Dear colleague,

the rate at which your aluminium melt loses atoms is the difference between two one-way fluxes, emission from the melt and condensation from the vapour. I derive below that
\begin{equation}
J=\frac{a\,(p_{\mathrm{eq}}-p)}{\sqrt{2\pi m k T}},\qquad V=\frac{mJ}{\rho}.
\label{result}
\end{equation}
Here $J$ is the net number of atoms lost by the melt per unit area and time, $V$ is the speed at which its surface recedes, $m$ is the atomic mass, $\rho$ the mass density of the melt, $k$ the Boltzmann constant and $T$ the absolute temperature. The pressures $p_{\mathrm{eq}}$ and $p$ and the coefficient $a$ are defined in the steps that follow.

\section*{Premises and conventions}

\begin{enumerate}
\item The melt consists of one kind of atom. Its surface is flat and is held at the uniform temperature $T$. The $z$ axis is normal to the surface and points from the melt into the vapour. Velocities are measured in the frame in which the surface is at rest, and $J>0$ means a net loss of melt.

\item The vapour is an ideal monatomic gas. The atoms that travel towards the surface, those with $v_z<0$, have the velocity distribution $n f(\mathbf v)$ with
\begin{equation}
f(\mathbf v)=\left(\frac{m}{2\pi kT}\right)^{3/2}
\exp\!\left(-\frac{m(v_x^2+v_y^2+v_z^2)}{2kT}\right).
\label{maxwell}
\end{equation}
The parameter $n$ is the number density that a gas would have if this form held for both signs of $v_z$. I define $p=nkT$, the pressure of that gas.

\item An arriving atom of velocity $\mathbf v$ condenses with probability $s(\mathbf v)$, where $0\le s\le 1$, and otherwise returns to the vapour. The function $s$ may depend on $T$ and on the state of the surface, but not on $n$.

\item The melt emits $J_{\mathrm{em}}$ atoms per unit area and time. This flux, too, may depend on $T$ and on the state of the surface, but not on $n$. Residual gas in the chamber leaves both $s$ and $J_{\mathrm{em}}$ unchanged.

\item At the temperature $T$ there is an equilibrium state in which the vapour has the distribution \eqref{maxwell} for both signs of $v_z$, with density $n_{\mathrm{eq}}$ and pressure $p_{\mathrm{eq}}=n_{\mathrm{eq}}kT$. In this state the net exchange of atoms is zero.
\end{enumerate}

The restriction to $v_z<0$ in premise 2 is needed. The function $f$ is even in $v_z$, so a vapour that followed \eqref{maxwell} for both signs of $v_z$ would carry no net flux through a plane parallel to the surface. Such a vapour could not take up the atoms of an evaporating melt. I therefore prescribe the distribution of the arriving atoms and let the surface determine that of the departing ones.

\section*{Step 1: the arrival flux}

Consider an area $A$ of the surface and a short time $dt$. Atoms of velocity $\mathbf v$ with $v_z<0$ reach $A$ during $dt$ if they start inside an oblique cylinder with base $A$ and height $|v_z|\,dt$. The cylinder has volume $A|v_z|\,dt$ and contains $n f(\mathbf v)\,d^3v\,A|v_z|\,dt$ atoms from the velocity element $d^3v$. Division by $A\,dt$ and summation over all arriving velocities give the arrival flux
\begin{equation}
\Phi=n\int_{v_z<0}|v_z|\,f(\mathbf v)\,d^3v .
\label{phidef}
\end{equation}

The distribution \eqref{maxwell} is a product of three normalised Gaussians, so the integrals over $v_x$ and $v_y$ each equal 1. With $u=-v_z>0$ there remains
\begin{equation}
\Phi=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty u\,
e^{-mu^2/(2kT)}\,du .
\end{equation}
The substitution $q=mu^2/(2kT)$ gives $u\,du=(kT/m)\,dq$. The remaining integral of $e^{-q}$ from 0 to infinity is 1, and hence
\begin{equation}
\Phi=n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}
=n\sqrt{\frac{kT}{2\pi m}} .
\label{phin}
\end{equation}
Inserting $n=p/(kT)$ turns this into
\begin{equation}
\Phi(p)=\frac{p}{\sqrt{2\pi mkT}} .
\label{phip}
\end{equation}

The same flux can be written with the mean speed $\bar v$ of the full Maxwellian. In spherical velocity coordinates
\begin{equation}
\bar v=4\pi\left(\frac{m}{2\pi kT}\right)^{3/2}
\int_0^\infty v^3e^{-mv^2/(2kT)}\,dv
=\sqrt{\frac{8kT}{\pi m}},
\end{equation}
because the integral equals $2(kT/m)^2$. Comparison with \eqref{phin} gives $\Phi=n\bar v/4$.

\section*{Step 2: the condensing part}

Of the arriving atoms of velocity $\mathbf v$, the fraction $s(\mathbf v)$ condenses. The condensation flux is therefore
\begin{equation}
J_{\mathrm{con}}=n\int_{v_z<0}|v_z|\,s(\mathbf v)f(\mathbf v)\,d^3v
=a\,\Phi(p),
\label{jcon}
\end{equation}
where the condensation coefficient is the flux-weighted average
\begin{equation}
a=\frac{\displaystyle\int_{v_z<0}|v_z|\,s(\mathbf v)f(\mathbf v)\,d^3v}
{\displaystyle\int_{v_z<0}|v_z|\,f(\mathbf v)\,d^3v}.
\label{adef}
\end{equation}
Since $0\le s\le1$, also $0\le a\le1$. The density $n$ has cancelled, so at a given temperature and surface state $a$ has the same value at every vapour pressure.

A simple model shows what the weight $|v_z|$ does. Let an atom condense if its normal kinetic energy $mv_z^2/2$ exceeds a barrier $E_b$, and return otherwise. The numerator of \eqref{adef} then starts at $q=E_b/(kT)$ instead of at $q=0$, and
\begin{equation}
a=\int_{E_b/(kT)}^{\infty}e^{-q}\,dq=e^{-E_b/(kT)} .
\label{barrier}
\end{equation}
Without the weight $|v_z|$ one would obtain the fraction of the atoms present in a volume, among those moving towards the surface, that can pass the barrier. That fraction is $\operatorname{erfc}\sqrt{E_b/(kT)}$, a different function. The coefficient in the flux law refers to atoms that strike the surface, and fast atoms strike it more often than their share of the density suggests.

\section*{Step 3: equilibrium fixes the emission}

The emission flux has not been calculated so far, and no microscopic model of the melt is required for it. In the equilibrium state of premise 5 the arriving atoms have the density parameter $n_{\mathrm{eq}}$. By \eqref{jcon} they condense at the rate $a\,\Phi(p_{\mathrm{eq}})$. The net exchange vanishes, so emission balances condensation:
\begin{equation}
J_{\mathrm{em}}=a\,\Phi(p_{\mathrm{eq}})
=\frac{a\,p_{\mathrm{eq}}}{\sqrt{2\pi mkT}} .
\label{jem}
\end{equation}

By premise 4 the emission does not depend on $n$. The value \eqref{jem}, found with the equilibrium vapour in place, therefore remains valid when that vapour is pumped away and $T$ and the state of the surface are kept.

If you define an evaporation coefficient $a_{\mathrm{ev}}$ as the ratio of $J_{\mathrm{em}}$ to $\Phi(p_{\mathrm{eq}})$, equation \eqref{jem} says that $a_{\mathrm{ev}}=a$. The equality of the two coefficients is thus a consequence of premises 2 to 5 and needs no separate postulate.

\section*{Step 4: the net flux}

An atom that arrives and returns to the vapour changes nothing in the content of the melt. The net loss is emission minus condensation, and \eqref{jcon} and \eqref{jem} give
\begin{equation}
J=J_{\mathrm{em}}-J_{\mathrm{con}}
=a\,\Phi(p_{\mathrm{eq}})-a\,\Phi(p)
=\frac{a\,(p_{\mathrm{eq}}-p)}{\sqrt{2\pi mkT}} .
\label{hkl}
\end{equation}
This is the Hertz--Knudsen--Langmuir flux. For $a>0$ it is positive for $p<p_{\mathrm{eq}}$, zero for $p=p_{\mathrm{eq}}$ and negative, meaning growth of the melt, for $p>p_{\mathrm{eq}}$. Because $p\ge0$ and $a\le1$, the loss has the upper bound
\begin{equation}
J\le\frac{a\,p_{\mathrm{eq}}}{\sqrt{2\pi mkT}}
\le\frac{p_{\mathrm{eq}}}{\sqrt{2\pi mkT}} .
\end{equation}
The first bound is reached when no metal atoms return to the surface. Atoms that collide in the vapour and come back count as arrivals and belong to $p$.

\section*{Step 5: the recession of the surface}

Let the melt have uniform and constant density $\rho$, stand in a crucible with vertical walls and a fixed floor, and receive no new material. With depth $h$ and surface area $A$ it contains $N=\rho Ah/m$ atoms. The flux $J$ counts the atoms that the melt loses through its surface, so $dN/dt=-JA$. Therefore
\begin{equation}
\frac{\rho A}{m}\frac{dh}{dt}=-JA
\quad\Longrightarrow\quad
V=-\frac{dh}{dt}=\frac{mJ}{\rho}.
\label{recession}
\end{equation}
The density in this formula is that of the melt, because the balance counts the atoms stored in the melt. If $J$ stays constant during a time $t$, the level falls by $Vt$ and the melt loses the mass $mJAt$.

\section*{Which pressure belongs in the formula}

The quantity $p$ describes the arriving atoms. During net evaporation it differs from the normal pressure $P$ that the vapour exerts on the melt, and the difference can be calculated under two further premises. First, $s$ has the same value $a$ for all velocities. Second, the returned atoms leave with the distribution \eqref{maxwell}, restricted to $v_z>0$ and with a reduced density parameter. Specular reflection, which reverses $v_z$, meets this second condition. I also extend premise 4 from the emitted flux to the velocity distribution of the emitted atoms.

In equilibrium the departing atoms as a whole have the distribution $n_{\mathrm{eq}}f$. The returned ones contribute $(1-a)n_{\mathrm{eq}}f$ to it, so the emitted ones contribute the remainder, $a\,n_{\mathrm{eq}}f$. Away from equilibrium the emitted part is unchanged, while the returned part becomes $(1-a)nf$. The departing atoms then have the density parameter
\begin{equation}
n_{\mathrm{out}}=a\,n_{\mathrm{eq}}+(1-a)\,n .
\label{nout}
\end{equation}
As a check, the net flux must be the departing flux minus the arriving one. By \eqref{phin} this is $(n_{\mathrm{out}}-n)\sqrt{kT/(2\pi m)}=a(n_{\mathrm{eq}}-n)\sqrt{kT/(2\pi m)}$, which is \eqref{hkl} again.

Arriving atoms push on the melt by the normal momentum they bring, and departing atoms push on it by recoil. Both contributions are integrals of $mv_z^2$ over half of a Maxwellian. Over both signs of $v_z$ the mean of $mv_z^2$ is $kT$, and by symmetry each half supplies $kT/2$. Hence
\begin{equation}
P=\frac{kT}{2}\,(n+n_{\mathrm{out}})
=p+\frac{a}{2}\,(p_{\mathrm{eq}}-p).
\label{pnormal}
\end{equation}
Subtracting both sides from $p_{\mathrm{eq}}$ gives $p_{\mathrm{eq}}-P=(1-a/2)(p_{\mathrm{eq}}-p)$. The flux expressed by the normal pressure at the surface is therefore
\begin{equation}
J=\frac{2a}{2-a}\;\frac{p_{\mathrm{eq}}-P}{\sqrt{2\pi mkT}} .
\label{jP}
\end{equation}
Equations \eqref{hkl} and \eqref{jP} describe the same flux. If you inserted $P$ into \eqref{hkl} in place of $p$, you would obtain $J$ multiplied by $1-a/2$.

\section*{Where the common temperature enters}

Suppose that the arriving atoms have a Maxwellian distribution with another temperature $T_v$, and let $p=nkT_v$. Keep $s=a$ for all velocities. The calculation of Step 1 holds with $T_v$ in place of $T$, while the emission \eqref{jem} is still governed by the surface temperature. The net flux becomes
\begin{equation}
J=\frac{a}{\sqrt{2\pi mk}}
\left(\frac{p_{\mathrm{eq}}}{\sqrt{T}}-\frac{p}{\sqrt{T_v}}\right).
\label{twoT}
\end{equation}
For $a>0$ it vanishes at $p=p_{\mathrm{eq}}\sqrt{T_v/T}$, which differs from $p_{\mathrm{eq}}$ unless $T_v=T$. The pressure difference in \eqref{hkl} thus rests on the premise that the arriving atoms have the temperature of the surface.

\section*{Illustration: a melt at 1500 K in high vacuum}

I take a model melt whose atoms have the mass of aluminium, $m=$ 26.98 amu, at 1500 K. Its other parameters are assumed: an equilibrium pressure $p_{\mathrm{eq}}=$ 1 Pa, a coefficient $a=$ 0.8, the same for all velocities, and a melt density $\rho=$ 2200 kg/m$^3$. For the metal vapour that returns to the surface I assume $p=$ 0.001 Pa. The results belong to this model.

At the equilibrium pressure, equation \eqref{phip} gives an arrival flux of 131 atoms per square {\aa}ngstr\"om and second. Multiplication by $a$ and by $1-p/p_{\mathrm{eq}}$ gives the net flux \eqref{hkl},
\begin{equation}
J=\text{105}\ \text{\AA}^{-2}\,\mathrm{s}^{-1}.
\end{equation}
The returning vapour lowers the loss by 0.100 percent of its value at $p=0$.

Equation \eqref{recession} turns this flux into a recession speed of 213 nm/s. Let the melt have an area of 2 cm$^2$ and evaporate for 600 s at constant $T$ and $p$. Its level then falls by 0.128 mm, and it loses 0.0563 g.

With the returned atoms distributed as required for \eqref{pnormal}, the normal pressure on this melt is $P=$ 0.401 Pa, although the arriving atoms correspond to $p=$ 0.001 Pa. Using $P$ in place of $p$ in \eqref{hkl} would give 62.8 atoms per square {\aa}ngstr\"om and second, which is 0.600 times the flux of the model.

The gap between the two curves widens as $a$ grows, until at $a=1$ the lower one has half the height of the upper. The upper curve is the net flux \eqref{hkl} and the lower one is what the same formula gives with $P$ in place of $p$, both plotted against $a$ for $m=$ 26.98 amu, $T=$ 1500 K, $p_{\mathrm{eq}}=$ 1 Pa and $p=$ 0.001 Pa.

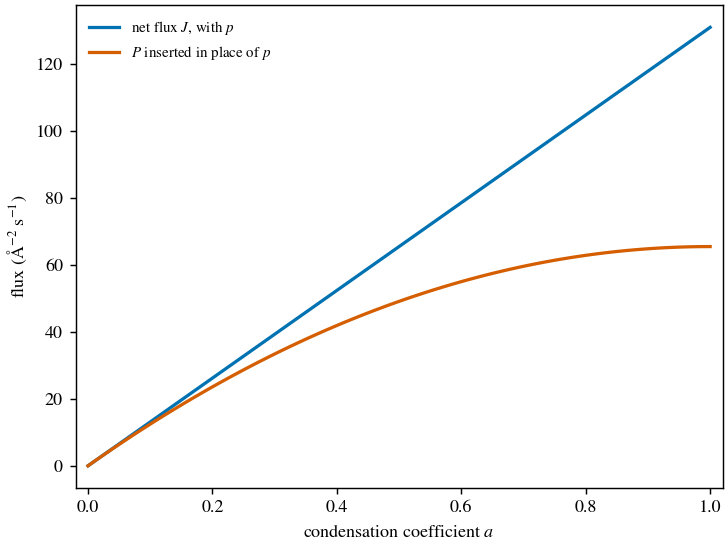

